FREE-ENERGY CRITERION FOR THE CRITICAL DEFECT FRACTION IN AMORPHISATION
Office hours: six problems with solutions

Lecturer: An implanted crystal turns less stable than its amorphous phase once its free energy per atom passes that of the amorphous phase. We want the defect fraction at which this happens. These are the premises.

(a) The crystal has N sites and N atoms. A defect is a local rearrangement of bonds assigned to one site. It adds no atom, removes none, and has a single form.
(b) Each defect costs the energy E_f > 0, whatever its neighbours do. It does not change the vibrational free energy.
(c) The implant fixes the number of defects, n = cN. At that number, all placements on the sites are equally likely.
(d) Both phases are compared at the same temperature T > 0, at zero pressure and with the same number of atoms. The perfect crystal is the zero of free energy, and the amorphous phase lies g_ac per atom above it.

Student: Why insist that a defect keeps its atom?

Lecturer: So that "per site" and "per atom" mean the same thing. With vacancies the crystal would have more sites than atoms, and its free energy per site could not be set equal to g_ac per atom without a conversion.

PROBLEM 1. The free energy of the damaged crystal

Find the free energy per atom, f(c), for N → ∞ at fixed c between 0 and 1.

Solution.

Lecturer: The energy is nE_f, which is cE_f per atom. The number of placements is

W = N! / [n! (N−n)!].

Use Stirling's formula, ln m! = m ln m − m + ½ ln(2πm) + O(1/m), for each factorial. The linear terms cancel because N = n + (N−n). With n = cN the rest is

ln W = N s(c) − ½ ln[2πN c(1−c)] + O(1/N),
s(c) = −c ln c − (1−c) ln(1−c).

Student: You can't just drop the square-root term. It grows with N.

Lecturer: It grows as ln N, so its share per atom goes as (ln N)/N and vanishes in the limit. The entropy per atom is therefore k s(c), and

f(c) = cE_f − kT s(c) = cE_f + kT[c ln c + (1−c) ln(1−c)].

At the ends, c ln c → 0 as c → 0 gives f(0) = 0, and likewise f(1) = E_f.

PROBLEM 2. One crossing, and which side is which

Show that for 0 < g_ac < E_f the equation f(c) = g_ac has one root c* between 0 and 1, and that the crystal is the less stable phase for c > c*.

Solution.

Student: I doubt there is one root. The logarithm makes f fall at first, so the curve could cross a level twice.

Lecturer: Differentiate and see. With L(c) = ln[(1−c)/c], which is the derivative of s,

f′(c) = E_f − kT L(c),
f″(c) = kT / [c(1−c)] > 0.

The curve is convex. Its slope vanishes where L(c) = E_f/kT, that is, at

c_m = 1 / [1 + exp(E_f/kT)].

There the free energy is

f(c_m) = −kT ln[1 + exp(−E_f/kT)] < 0.

Student: So it does fall first.

Lecturer: It falls from 0 to a negative value, and g_ac is positive. The falling branch never reaches the level g_ac. From c_m to 1 the curve rises strictly and continuously, from a negative value to E_f. It passes g_ac once, at c*. Below c* we have f < g_ac and the damaged crystal is the more stable phase. Above c* we have f > g_ac and the amorphous phase is. Since c* lies on the rising branch, f′(c*) > 0, which we shall need.

Student: And if g_ac is E_f or more?

Lecturer: For 0 < c < 1 the entropy s(c) is positive, so f(c) < cE_f < E_f ≤ g_ac. Then no defect fraction below 1 makes the crystal less stable within this model.

Student: The minimum at c_m bothers me. Shouldn't the crystal relax to it?

Lecturer: If defects could form and vanish freely, it would, because c_m is the equilibrium fraction. Premise (c) holds n at the value set by the implant, so f(c) is a free energy under that constraint. The fraction c* lies above c_m, and damage has to supply the difference.

PROBLEM 3. What the mixing entropy does

Let c₀ = g_ac/E_f and τ = kT/E_f. Show that c₀ < c* ≤ c₀ + τ ln 2, and find the limit of c* as T → 0 at fixed g_ac and E_f.

Solution.

Student: Entropy favours disorder. So it should help the amorphous phase, and fewer defects should be enough.

Lecturer: Ask whose entropy it is. The term −kT s(c) belongs to the damaged crystal and lowers the crystal's free energy. The entropy of the amorphous phase is already inside g_ac. Divide f(c*) = g_ac by E_f and rearrange:

c* = c₀ + τ s(c*).

Since s is positive between 0 and 1, c* > c₀. The mixing entropy stabilises the damaged crystal, and more defects are needed.

Student: That is an equation with c* on both sides. I can't read a size from it.

Lecturer: You can bound it. The derivative L(c) is positive for c < ½ and negative for c > ½, so s has its maximum at c = ½, where s = ln 2. Hence

c₀ < c* ≤ c₀ + τ ln 2.

As T → 0, τ → 0 and both bounds meet:

c* → c₀ = g_ac/E_f.

Student: After a cold implant each defect sits where it stopped. Then there is one placement, and no mixing entropy at all.

Lecturer: Then you have replaced premise (c). With W = 1 the free energy is cE_f, and the crossing is at c₀ at any temperature. Suppose instead that the defects explore some of the placements, so that the entropy per atom σ(c) lies between 0 and k s(c). For c < c₀ the free energy cE_f − Tσ is at most cE_f, which is below g_ac. For c > c* it is at least f(c), which is above g_ac. Any crossing therefore lies between c₀ and c*. The two fractions bracket the frozen, the mobile and the intermediate case.

PROBLEM 4. A formula for low temperature

At fixed c₀ between 0 and 1, expand c* to second order in τ.

Solution.

Lecturer: Write s₀ = s(c₀) and L₀ = L(c₀). Problem 3 gives c* = c₀ + O(τ). Put this into the right-hand side of c* = c₀ + τ s(c*). Since s is smooth at c₀, s(c*) = s₀ + O(τ), and so

c* = c₀ + τ s₀ + O(τ²).

Put this in once more. Now s(c*) = s₀ + L₀ τ s₀ + O(τ²), which gives

c* = c₀ + τ s₀ + τ² s₀ L₀ + O(τ³).

Student: The second-order term could be negative and undo the rise.

Lecturer: Its sign is that of L₀, which is positive for c₀ < ½ and negative for c₀ > ½. It cannot undo the rise, because c* > c₀ was proved without the expansion.

PROBLEM 5. How c* responds to its inputs

Find the derivatives of c* with respect to T, g_ac and E_f, each with the other two held fixed.

Solution.

Lecturer: Take the differential of c*E_f − kT s(c*) = g_ac:

f′(c*) dc* + c* dE_f − k s(c*) dT = dg_ac,
f′(c*) = E_f − kT L(c*).

Read off the three derivatives:

∂c*/∂T = k s(c*) / f′(c*),
∂c*/∂g_ac = 1 / f′(c*),
∂c*/∂E_f = −c* / f′(c*).

By Problem 2 the denominator is positive. So c* rises with temperature, rises with g_ac and falls with E_f.

Student: But g_ac itself changes with temperature. Then "c* rises with T" is not safe.

Lecturer: Correct, and that is why the problem holds g_ac fixed. If g_ac varies, the chain rule gives the total slope

dc*/dT = [k s(c*) + dg_ac/dT] / f′(c*).

The fraction rises with temperature if dg_ac/dT > −k s(c*), and falls if dg_ac/dT is below that value. The statement that mixing entropy raises c* above g_ac/E_f survives, because it compares the two at the same temperature and the same g_ac.

PROBLEM 6. Implanted silicon

Apply the criterion to a model of implanted silicon at 300 K. Take an assumed excess free energy of the amorphous phase g_ac = 0.1 eV per atom and an assumed defect formation energy E_f = 2.5 eV. Find c* and the part of it due to mixing entropy. Then vary the temperature, g_ac and E_f.

Solution.

Lecturer: First the condition: 0 < g_ac < E_f holds, so there is one crossing. Without mixing entropy it would be at

c₀ = g_ac/E_f = 4.00 %.

Student: Then I would call the crystal finished at that fraction.

Lecturer: Check its free energy there. From f(c₀) = g_ac − kT s₀, with s₀ = 0.1679 and kT = 25.85 meV, the damaged crystal still lies 4.34 meV per atom below the amorphous phase. It can take more defects. With τ = 0.01034 and L₀ = 3.178 the expansion gives

first order: c* ≈ 4.174 %
second order: c* ≈ 4.179 %

and the numerical root of f(c) = g_ac is

c* = 4.180 %.

That is one defect per 23.9 sites. Mixing entropy contributes 0.18 percentage points. The upper bound of Problem 3 is 4.72 %, and the root lies below it.

Student: How far is this from equilibrium?

Lecturer: The equilibrium fraction is c_m = 1.0 × 10⁻⁴². In this model the defects that bring the crystal to c* have to come from the implant.

Student: Now heat the wafer.

Lecturer: Keep g_ac and E_f at their assumed values for all temperatures. The roots are

T = 150 K: c* = 4.088 %
T = 300 K: c* = 4.180 %
T = 600 K: c* = 4.371 %

The rise has the sign found in Problem 5.

The defect fraction c is varied in the plot, which shows f(c) at 300 K and 600 K beside the line cE_f without mixing entropy, with E_f = 2.5 eV and the amorphous level g_ac = 0.1 eV per atom held fixed. Mixing entropy lowers the crystal's free energy, more so at the higher temperature, and the crossing with g_ac moves to a larger c.

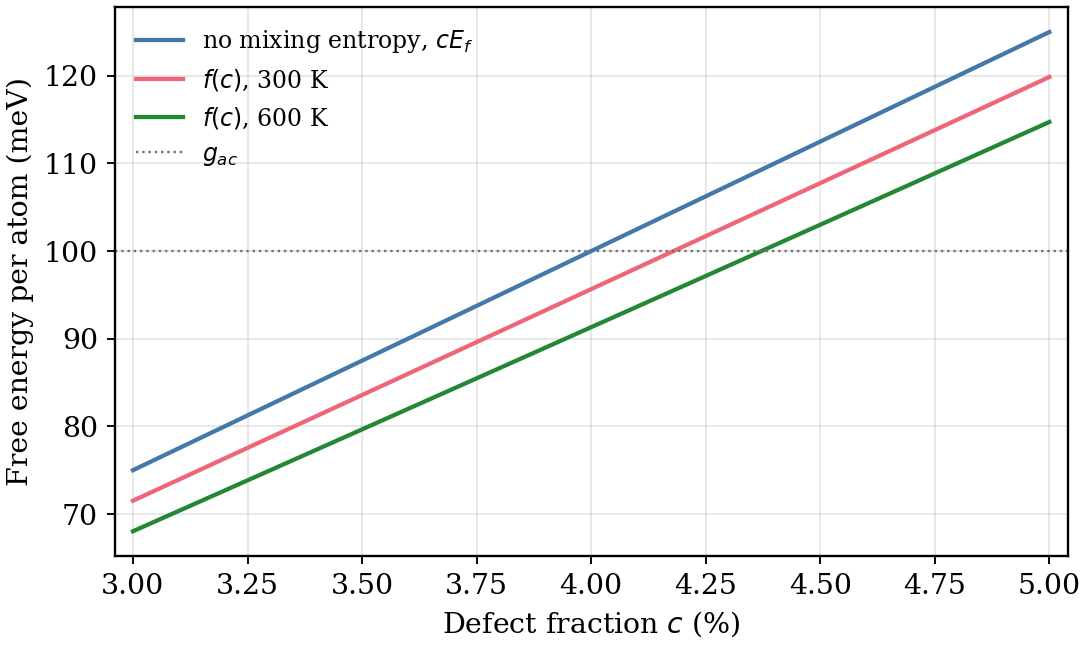

Student: You took g_ac as a round number. Suppose it is off by 0.01 eV.

Lecturer: Raise it by that amount at 300 K and solve again. The root moves up by 0.41 percentage points. This is more than the whole contribution of mixing entropy at that temperature.

Student: And E_f is assumed as well.

Lecturer: Then vary it too, at 300 K and with g_ac unchanged:

E_f = 2 eV (assumed): g_ac/E_f = 5.00 %, c* = 5.27 %
E_f = 2.5 eV (assumed): g_ac/E_f = 4.00 %, c* = 4.18 %
E_f = 4 eV (assumed): g_ac/E_f = 2.50 %, c* = 2.58 %

A costlier defect stores more energy, so fewer of them bring the crystal up to the amorphous level. In each line c* lies above g_ac/E_f.

Student: So my rule is: divide g_ac by E_f, then add the entropy correction.

Lecturer: Yes, under premises (a) to (d) and for 0 < g_ac < E_f. The criterion is

c*E_f + kT[c* ln c* + (1−c*) ln(1−c*)] = g_ac.

Its root tends to g_ac/E_f as T → 0 at fixed g_ac and E_f. At T > 0 the mixing entropy raises it, to first order by (kT/E_f) s(g_ac/E_f).